Dear colleague,

Two parameters of a phosphorus implant in silicon can be inferred from the readings below: the spread $s$ of its depth profile and the electrical solubility limit $C_e$, the highest concentration that is active after the anneal. The active doses determine the product $sC_e$, and one profile width separates the two factors. I derive the inversion first and then follow the errors of the readings through it.

## The readings

The readings are made up for this exercise and rounded as data are, so the parameters inferred from them belong to the model and are not measured properties of silicon. Four wafers receive phosphorus at 80 keV and then the same anneal. For each you have the implanted dose $Q$ and the electrically active dose $A$.

| Wafer | $Q$ (cm$^{-2}$) | $A$ (cm$^{-2}$) |
|---|---|---|
| 1 | 1.00 × 10¹⁵ | 1.00 × 10¹⁵ |
| 2 | 2.50 × 10¹⁵ | 2.25 × 10¹⁵ |
| 3 | 5.00 × 10¹⁵ | 3.00 × 10¹⁵ |
| 4 | 1.00 × 10¹⁶ | 3.65 × 10¹⁵ |

For wafer 3 you also have a depth profile of the active concentration, with an uncalibrated vertical scale. Its full width at half maximum is $W$ = 128 nm, and the midpoint between the half-maximum points lies at the depth $x_c$ = 110 nm. I take the parameters from wafer 3 and keep the other three wafers as checks.

The errors of all readings are taken to be independent. Their relative standard deviations are $\sigma_Q$ = 2 % for each implanted dose, $\sigma_A$ = 3 % for each active dose and $\sigma_W$ = 4 % for the width. I propagate them to first order, where a relative error equals the error of the logarithm.

## The model

The results hold under four premises.

1. After the anneal the total phosphorus concentration is a Gaussian in the depth $x$,
$$C(x)=C_p\exp\left[-\frac{(x-x_c)^2}{2s^2}\right],\qquad C_p=\frac{Q}{\sqrt{2\pi}\,s}. \tag{1}$$
The spread $s$ is thus that of the annealed profile.
2. The profile is fully buried, so integrals over depth extend over the whole $x$ axis. I calculate the effect of the surface further down.
3. The active concentration is $n(x)=\min[C(x),C_e]$. Below the limit every atom is active; above it the excess is inactive and stays in place. The limit does not depend on depth, and both $s$ and $C_e$ are the same on all four wafers.
4. Each active atom supplies one electron, and your electrical readings are identified with the shape of $n(x)$ and with its integral $A=\int n\,dx$.

## The active dose

If $C_p\le C_e$, nothing is clipped and $A=Q$. If $C_p>C_e$, the active profile has a plateau of height $C_e$ on $|x-x_c|\le a$. The condition $C(x_c\pm a)=C_e$ gives its half-width,
$$a=s\sqrt{2\ln(C_p/C_e)}.$$
The plateau holds the dose $2aC_e$. With $\operatorname{erfc}u=(2/\sqrt\pi)\int_u^\infty e^{-v^2}dv$, the two unclipped tails together hold
$$2C_p\int_a^\infty e^{-\xi^2/2s^2}\,d\xi=Q\operatorname{erfc}\frac{a}{s\sqrt2}.$$
The active dose is the sum,
$$A=2aC_e+Q\operatorname{erfc}\frac{a}{s\sqrt2}. \tag{2}$$

To see which parameters equation (2) determines, define the threshold dose $Q_0$, at which the peak just reaches the limit, and the logarithmic excess $y$:
$$Q_0=\sqrt{2\pi}\,sC_e,\qquad y=\ln\frac{C_p}{C_e}=\ln\frac{Q}{Q_0}. \tag{3}$$
Then $a=s\sqrt{2y}$ and $C_e=Qe^{-y}/(\sqrt{2\pi}\,s)$. The spread cancels from both terms of equation (2), and the active fraction $f=A/Q$ becomes, for $y>0$,
$$f(y)=p(y)+t(y),\qquad p=2\sqrt{\frac{y}{\pi}}\,e^{-y},\qquad t=\operatorname{erfc}\sqrt y. \tag{4}$$
Here $p$ is the fraction of the implanted dose that is active in the plateau, and $t$ is the fraction in the tails.

The parameters enter equation (4) through $Q_0$ alone. Replacing $s$ by $\lambda s$ and $C_e$ by $C_e/\lambda$, with any positive $\lambda$, leaves $Q_0$ unchanged, and with it the active dose at every $Q$. A dose series of any length and precision therefore cannot separate $s$ from $C_e$.

## The inversion

The derivatives of the two fractions are
$$\frac{dp}{dy}=\frac{e^{-y}}{\sqrt{\pi y}}-p,\qquad \frac{dt}{dy}=-\frac{e^{-y}}{\sqrt{\pi y}},$$
so that
$$\frac{df}{dy}=-p. \tag{5}$$
Since $p>0$, the active fraction falls strictly, from 1 at $y=0$ to 0 as $y\to\infty$. Each reading with $0<A/Q<1$ thus has one solution $y$, and equation (3) turns it into $Q_0=Qe^{-y}$.

Wafer 3 has $f$ = 0.600. Solving equation (4) numerically gives $y$ = 0.935 and $Q_0$ = 1.96 × 10¹⁵ cm$^{-2}$. The active fraction divides into $p$ = 0.428 in the plateau and $t$ = 0.172 in the tails.

The width supplies the missing length. The maximum of the active profile is $C_e$, so its half-maximum points lie in the tails, where $C=C_e/2$. Equation (1) then gives $W^2/(8s^2)=\ln(2C_p/C_e)=y+\ln2$. This condition contains ratios of concentrations, so the vertical scale of your profile drops out. The two parameters follow:
$$s=\frac{W}{2\sqrt{2(y+\ln2)}},\qquad C_e=\frac{Qe^{-y}}{\sqrt{2\pi}\,s}. \tag{6}$$
For wafer 3 they are $s$ = 35.5 nm and $C_e$ = 2.21 × 10²⁰ cm$^{-3}$. The total concentration peaks at $C_p$ = 5.62 × 10²⁰ cm$^{-3}$, which is 2.55 times the limit, and the plateau has the half-width $a$ = 48.5 nm.

## How the errors carry through

Write $\delta$ for a small change. From $\ln A=\ln Q+\ln f(y)$ and equation (5),
$$\delta\ln A=\delta\ln Q-\frac{p}{f}\,\delta y.$$
Solved for $\delta y$, this reads
$$\delta y=G\,(\delta\ln Q-\delta\ln A),\qquad G=\frac fp=1+\frac tp. \tag{7}$$
Because $\ln Q_0=\ln Q-y$, the error of the threshold dose is
$$\delta\ln Q_0=G\,\delta\ln A-(G-1)\,\delta\ln Q. \tag{8}$$

The gain $G$ is the factor by which an error in the active dose is magnified in $Q_0$. Substituting $v^2=y+z$ in the integral that defines $t$ gives
$$G-1=\frac12\int_0^\infty\frac{e^{-z}\,dz}{\sqrt{y(y+z)}}.$$
The integrand decreases with $y$, so a more heavily clipped profile has a smaller gain. Replacing $y+z$ by $y$ gives the bounds $1<G<1+1/(2y)$. Toward the threshold, $f\to1$ and $p\simeq2\sqrt{y/\pi}$, so the gain diverges as $G\simeq\sqrt\pi/(2\sqrt y)$. A wafer just above threshold is therefore a poor source of $Q_0$.

For the spread, equation (6) gives $\delta\ln s=\delta\ln W-\delta y/[2(y+\ln2)]$. With equation (7) and the abbreviation $H=G/[2(y+\ln2)]$,
$$\delta\ln s=H\,\delta\ln A-H\,\delta\ln Q+\delta\ln W. \tag{9}$$
Equation (3) requires $\delta\ln C_e=\delta\ln Q_0-\delta\ln s$, hence
$$\delta\ln C_e=(G-H)\,\delta\ln A-(G-H-1)\,\delta\ln Q-\delta\ln W. \tag{10}$$

Independent errors add in quadrature, so the relative variances are
$$\sigma_0^2=G^2\sigma_A^2+(G-1)^2\sigma_Q^2,$$
$$\sigma_s^2=H^2(\sigma_A^2+\sigma_Q^2)+\sigma_W^2,$$
$$\sigma_C^2=(G-H)^2\sigma_A^2+(G-H-1)^2\sigma_Q^2+\sigma_W^2,$$
for $Q_0$, $s$ and $C_e$ respectively. The table lists the coefficients of equations (8) to (10) for wafer 3 and the resulting standard deviations.

| Quantity | Coefficient of $\delta\ln A$ | Coefficient of $\delta\ln Q$ | Coefficient of $\delta\ln W$ | Relative standard deviation (%) |
|---|---|---|---|---|
| $Q_0$ | 1.400 | -0.400 | 0 | 4.3 |
| $s$ | 0.430 | -0.430 | 1 | 4.3 |
| $C_e$ | 0.970 | 0.030 | −1 | 4.9 |

To test the linearization, I repeat the full inversion with $\ln A$ raised and lowered by $\sigma_A$. Then $\ln C_e$ rises by 0.0291 and falls by 0.0291, and the linear value 0.0291 agrees with both to within one part in a hundred.

The errors of $s$ and $C_e$ are correlated, because the same three readings enter both. Multiplying equations (9) and (10) and averaging gives the covariance of the logarithms,
$$\sigma_{sC}=H(G-H)\,\sigma_A^2+H(G-H-1)\,\sigma_Q^2-\sigma_W^2.$$
The correlation coefficient is $\sigma_{sC}/(\sigma_s\sigma_C)$ = −0.58. Its negative sign comes from the width: too large a $W$ raises $s$ and lowers $C_e$ by the same factor. If you recombine the two parameters into $Q_0$, you need this covariance, since $\sigma_0^2=\sigma_s^2+\sigma_C^2+2\sigma_{sC}$.

The table shows that less than a twentieth of a relative error in the implanted dose reaches $C_e$. To see why, eliminate $s$ and $Q=A/f$ from equation (6):
$$C_e=\frac{A}{B(y)\,W},\qquad B(y)=\frac{\sqrt\pi\,f(y)\,e^{y}}{2\sqrt{y+\ln2}}.$$
In this form the implanted dose acts through the shape factor $B$ alone. Its logarithmic slope is $d\ln B/dy=(G-H-1)/G$, which is −0.021 for wafer 3. The factor itself is $B$ = 1.061, so the rectangular estimate $A/W$ would overstate the limit by 6.1 %.

## What the other wafers test

By premise 3, every clipped wafer has to return the same threshold dose. Inverting each separately, with its error from equation (8), gives:

| Wafer | $f$ | $y$ | $G$ | $Q_0$ (cm$^{-2}$) | $\sigma_0$ (%) |
|---|---|---|---|---|---|
| 2 | 0.900 | 0.292 | 1.98 | 1.87 × 10¹⁵ | 6.2 |
| 3 | 0.600 | 0.935 | 1.40 | 1.96 × 10¹⁵ | 4.3 |
| 4 | 0.365 | 1.59 | 1.26 | 2.04 × 10¹⁵ | 3.8 |

I average $\ln Q_0$ with the weights $w_i=1/\sigma_{0,i}^2$. The mean corresponds to $\bar Q_0$ = 1.98 × 10¹⁵ cm$^{-2}$, with a relative standard deviation $(\sum_iw_i)^{-1/2}$ of 2.6 %. The scatter about the mean is
$$\chi^2=\sum_i w_i\left(\ln\frac{Q_{0,i}}{\bar Q_0}\right)^2.$$
Three values and one fitted mean give an expectation of two, and the readings give 1.6. They are consistent with a common $Q_0$. This agreement tests the constancy of the product $sC_e$ and says nothing about compensating changes in its factors.

Wafer 1 has $f=1$. That holds for every $Q_0\ge Q$, so this wafer gives a lower bound and no value. The standard deviation of its fraction is $(\sigma_A^2+\sigma_Q^2)^{1/2}$ = 0.036. Lowering the fraction by two standard deviations, to 0.928, at fixed $Q$ moves the bound to 7.95 × 10¹⁴ cm$^{-2}$.

The dose of wafer 1 lies below $\bar Q_0$, so the model predicts $A=Q$ there, as you read it. This wafer thus checks the scale of the active doses against that of the implanted doses, to 3.6 %. A calibration factor common to both scales escapes the check. It leaves $f$, $y$ and $s$ unchanged and, by equation (6), multiplies $C_e$ by that same factor.

The plot compares the active fractions of the four wafers with equation (4) for the threshold dose of wafer 3, $Q_0$ = 1.96 × 10¹⁵ cm$^{-2}$, so the middle curve passes through that reading by construction. Wafers 2 and 4 lie between the outer curves, for which $\ln Q_0$ is raised and lowered by twice the standard deviation from wafer 3, $2\sigma_0$ = 0.086. Wafer 1 lies below the threshold, where all three curves coincide at $f=1$.

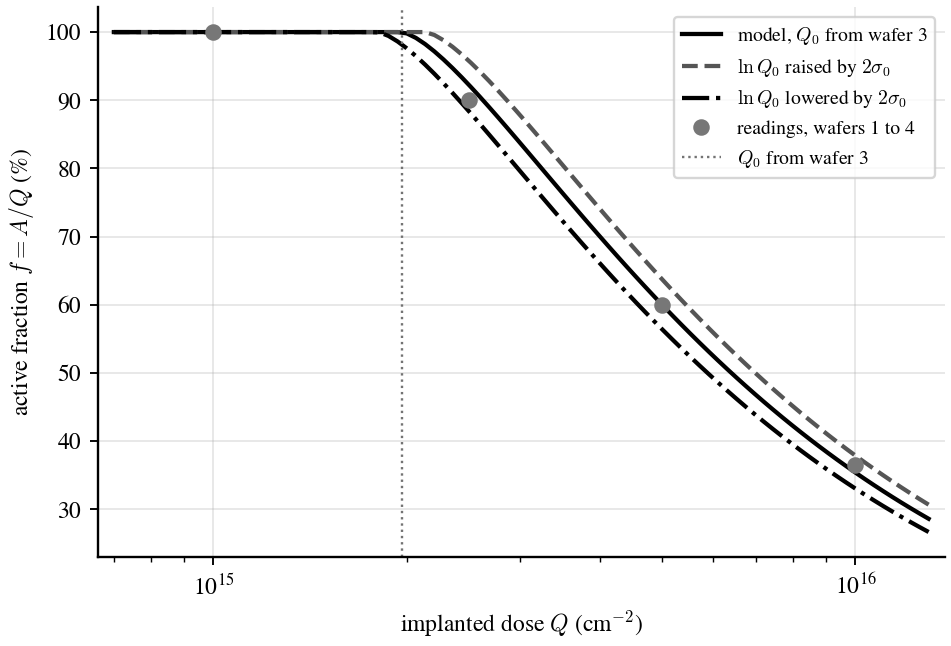

## The surface

Let the silicon occupy $x>0$, and suppose that the part of the Gaussian at $x<0$ is lost, with $Q$ still denoting the whole integral. Since $x_c>W/2>a$, the lost part lies in the fully active tail, beyond the half-maximum point. The width is unaffected, and the active dose is reduced by
$$\Delta A=\frac Q2\operatorname{erfc}\frac{x_c}{s\sqrt2}.$$
With the inferred spread, this is 0.16 % of the active dose of wafer 3, less than a tenth of $\sigma_A$. Restoring it would raise $C_e$ by 0.16 % according to equation (10). The inferred parameters are therefore consistent with the second premise at the precision of your readings.

## The result and its limiting error

The model's spread is 35.5 nm with a standard deviation of 1.5 nm. Its electrical solubility limit is 2.21 × 10²⁰ cm$^{-3}$ with a standard deviation of 1.1 × 10¹⁹ cm$^{-3}$.

The width contributes 65 % of the variance of $C_e$. The replacement of $s$ by $\lambda s$ and $C_e$ by $C_e/\lambda$ multiplies $W$ by $\lambda$ and changes no active dose, so further active doses cannot bring the relative error of either parameter below $\sigma_W$ = 4 %. Halving the error of your width, with no further wafer, would lower the error of $C_e$ from 4.9 % to 3.5 %, which is below that floor.

With best regards